## The range of adhesion in the switching-energy bound

An electrostatic relay closes when its supply pulls a spring-mounted electrode through a travel $x_c$ onto a contact. It opens when the supply voltage has been removed and the spring overcomes the adhesion $F_a$ of the closed contact. If adhesion acts at contact alone, the source energy drawn during the closing motion satisfies

$$
E\equiv V^2(C_{\rm on}-C_{\rm off})\;\ge\; kx_c^2\;\ge\; F_a x_c .
$$

The assumption examined here is that adhesion has zero range. An attraction that reaches across a small gap helps the relay to close, and the energy it supplies need not come from the source. The bound then falls by twice the work of adhesion.

### Premises and conventions

The coordinate $x$ runs from the open rest position, $x=0$, to a rigid stop at $x=x_c$. The remaining gap is $s=x_c-x$. The spring is linear with stiffness $k$ and is relaxed at $x=0$. The capacitance $C(x)$ rises from $C_{\rm off}$ to $C_{\rm on}$, and $V$ is constant during closing. Charging $C_{\rm off}$ before the motion costs additional source energy, which is not counted in $E$. No field energy is returned to the source afterwards.

Adhesion is described by a conservative attraction $F(s)\ge 0$, the same for approach and separation, with

$$
F(0)=F_a,\qquad F(s)=0\ \text{ for } s\ge\delta,\qquad \delta<x_c .
$$

Because $\delta<x_c$, adhesion vanishes at the open position and does not shift it. The work of adhesion and its effective length are

$$
W=\int_0^{\delta}F(s)\,ds,\qquad \lambda=\frac{W}{F_a}.
$$

The zero-range assumption is the limit $\delta\to0$ at fixed $F_a$. In that limit $W\to0$ if $F\le F_a$, although the force needed for release remains $F_a$.

### Where the assumption enters

At constant voltage the electrostatic force toward the contact is $\tfrac12V^2C'(x)$. With mass $m$ and a damping coefficient $b\ge0$, the closing motion obeys

$$
m\ddot x=\tfrac12V^2C'(x)+F(x_c-x)-kx-b\dot x .
$$

Multiplication by $\dot x$ and integration from rest at $x=0$ to first arrival at $x_c$ give

$$
\tfrac12V^2(C_{\rm on}-C_{\rm off})+W=\tfrac12kx_c^2+T_c+D,
$$

where $T_c\ge0$ is the kinetic energy on arrival and $D\ge0$ is the energy lost to damping.

The source supplies the charge $V(C_{\rm on}-C_{\rm off})$ at voltage $V$, hence the energy $E=V^2(C_{\rm on}-C_{\rm off})$. Half of it increases the field energy and half does mechanical work. Doubling the balance therefore gives

$$
E=kx_c^2-2W+2T_c+2D\;\ge\;kx_c^2-2W .
$$

The zero-range assumption enters at this point: it sets $W=0$ and leaves $E\ge kx_c^2$.

Release is a separate condition. With $V=0$ and the electrode at rest on the stop, the spring must at least balance the contact adhesion:

$$
kx_c\ge F_a .
$$

This condition contains the force at contact and not the work $W$. Inserting it into the energy inequality yields the corrected bound

$$
\boxed{\,E\ge F_ax_c-2W=F_a(x_c-2\lambda)\,}.
$$

The first correction is thus $-2W$, or $-2\lambda/x_c$ relative to the original bound. The factor 2 has a direct origin. Adhesion replaces an amount $W$ of electrostatic work, and at constant voltage each unit of electrostatic work requires two units of source energy.

### A force law that falls linearly

A definite result requires a force law. Take

$$
F(s)=F_a\left(1-\frac{s}{\delta}\right),\qquad 0\le s\le\delta .
$$

Its work is the area of a triangle, $W=F_a\delta/2$, so $\lambda=\delta/2$ and

$$
E\ge F_a(x_c-\delta).
$$

For this law the condition $kx_c\ge F_a$ also secures the rest of the separation. At a gap $0<s\le\delta$ the net opening force satisfies

$$
k(x_c-s)-F(s)\;\ge\;F_as\left(\frac1\delta-\frac1{x_c}\right)>0 .
$$

Beyond $\delta$ adhesion is absent and the spring continues to pull the electrode toward $x=0$. A stiffness slightly above $F_a/x_c$ gives a positive opening force at the stop as well. The finite range therefore adds no stiffness requirement that could cancel the saving.

### Can the lower value be approached?

An energy balance between end points does not show that the electrode can cross every intermediate position. For that, the kinetic energy must remain positive on the way. Define

$$
\epsilon=\frac{\delta}{x_c},\qquad \sigma=\frac{s}{x_c},\qquad y=\frac{x}{x_c}=1-\sigma,
$$

and consider the capacitance profile

$$
C(x)=C_{\rm off}+(C_{\rm on}-C_{\rm off})(2y-y^2).
$$

Set $b=0$, $k=F_a/x_c$ and $E=F_ax_c(1-\epsilon)$, the value at the bound. Integrating the net force from the open position gives the kinetic energy

$$
\frac{2T}{F_ax_c}=
\begin{cases}
(1-\sigma)\,[\,2\sigma-\epsilon(1+\sigma)\,], & \epsilon\le\sigma\le1,\\[4pt]
(1-\epsilon)^2\sigma^2/\epsilon, & 0\le\sigma\le\epsilon .
\end{cases}
$$

In the first line the square bracket increases with $\sigma$ and equals $\epsilon(1-\epsilon)>0$ at $\sigma=\epsilon$. Hence $T>0$ between the open position and the contact, and $T$ vanishes at the two ends.

At exactly this energy the speed is proportional to the remaining gap near contact, so arrival takes infinite time. Now raise $k$ by a small amount to secure release, and raise $E$ by more than the resulting increase in $kx_c^2$. The added electrostatic work, proportional to $2y-y^2$, exceeds the added spring energy, proportional to $y^2$, because $2y-y^2\ge y^2$ for $0\le y\le1$. The electrode then arrives in finite time with positive kinetic energy. Both increases can be made as small as desired, and the damping loss tends to zero with $b$. The value $F_a(x_c-\delta)$ is therefore the greatest lower bound for the linear force law when the capacitance profile is free.

### An actuator with constant capacitance gradient

A fixed capacitance profile may prevent the relay from using the whole correction. Let $C'$ be constant, so that the electrostatic force is a constant $f=\tfrac12V^2C'$ and $E=2fx_c$. Without damping, the kinetic energy at position $x$ is

$$
T(x)=fx-\tfrac12kx^2+W(x),
$$

where $W(x)$ is the adhesion work collected so far. It is zero for $s\ge\delta$ and equals $F_a(\delta-s)^2/(2\delta)$ for $s\le\delta$.

Closing requires $T(x)\ge0$ throughout the travel. The force must therefore reach the largest value of $[\tfrac12kx^2-W(x)]/x$. This quotient increases with $k$ at every $x$, so the lowest energy belongs to the release limit $k=F_a/x_c$. Outside the adhesion range the quotient is $kx/2$ and increases toward the contact, which places its maximum within the range. There the energy requirement is

$$
\frac{E}{F_ax_c}\ge h(\sigma),\qquad
h(\sigma)=\frac{(1-\epsilon)(1-\sigma^2/\epsilon)}{1-\sigma}.
$$

Setting $h'(\sigma)=0$ gives $\sigma^2-2\sigma+\epsilon=0$. The root inside the range is $\sigma_*=1-\sqrt{1-\epsilon}$. Substitution yields

$$
\frac{E_{\rm cg}}{F_ax_c}=\frac{2(1-\epsilon)}{1+\sqrt{1-\epsilon}}
=1-\frac34\epsilon+O(\epsilon^2),
$$

where $E_{\rm cg}$ is the limiting energy for constant gradient. For $0<\epsilon<1$ it lies above $F_ax_c(1-\epsilon)$, since $2/(1+\sqrt{1-\epsilon})>1$. It lies below $F_ax_c$: with $r=\sqrt{1-\epsilon}$, the inequality $2r^2<1+r$ is equivalent to $(2r+1)(r-1)<0$.

To first order, this actuator gains three quarters of the correction. The remaining quarter is the price of carrying the electrode past the point $\sigma_*$, where the kinetic energy falls to zero at the limiting energy.

The lower limit of the source energy, in units of $F_ax_c$, is plotted against $\epsilon$ for the linear force law, with $k=F_a/x_c$ and no damping. The limit for constant gradient lies between the zero-range value and the limit for a free capacitance profile. Its first-order form $1-\tfrac34\epsilon$ follows it closely at small $\epsilon$ and lies increasingly above it as the range grows.

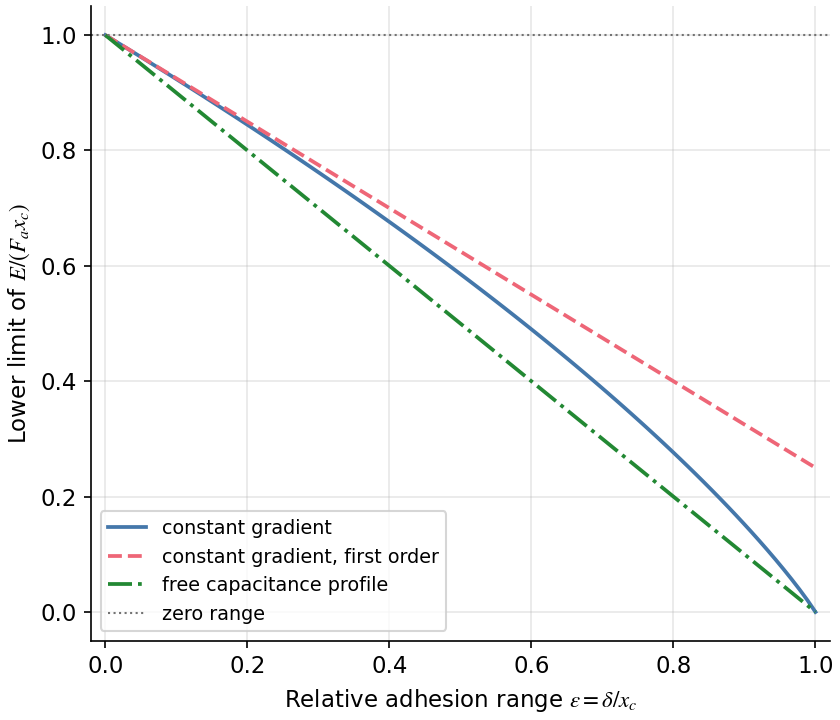

### Size in a nanorelay

Consider a model nanorelay with adhesion $F_a$ = 10⁻⁹ N and travel $x_c$ = 5 nm. The adhesion range is an assumed parameter, $\delta$ = 0.5 nm, and the force falls linearly over it. The resulting numbers belong to this model.

The least stiffness for release is 0.200 N/m. The work of adhesion is 2.50 × 10⁻¹⁹ J, so the correction to the energy bound is −5.00 × 10⁻¹⁹ J. Relative to the zero-range bound this is −10 %.

| Model at the release limit | Lower limit of $E$ (J) | Change from zero range (%) |
|---|---:|---:|
| Zero-range adhesion | 5.00 × 10⁻¹⁸ | 0 |
| Finite range, free capacitance profile | 4.50 × 10⁻¹⁸ | −10 |
| Finite range, constant capacitance gradient | 4.62 × 10⁻¹⁸ | −7.63 |

For the constant gradient at the limiting energy, the kinetic energy falls to zero at a gap of 0.257 nm, inside the adhesion range.

A stiffer spring makes the relative correction smaller. If $kx_c=nF_a$ with $n\ge1$, the energy inequality becomes

$$
E\ge nF_ax_c-2W .
$$

The absolute correction is unchanged, while its ratio to the zero-range value $nF_ax_c$ is $-2\lambda/(nx_c)$. For $n=2$ in the model relay this ratio is −5 %.

The product of adhesion force and travel is thus a lower bound on the source energy when the contact attraction does no work during approach. When it does work $W$, the guaranteed minimum is $F_ax_c-2W$.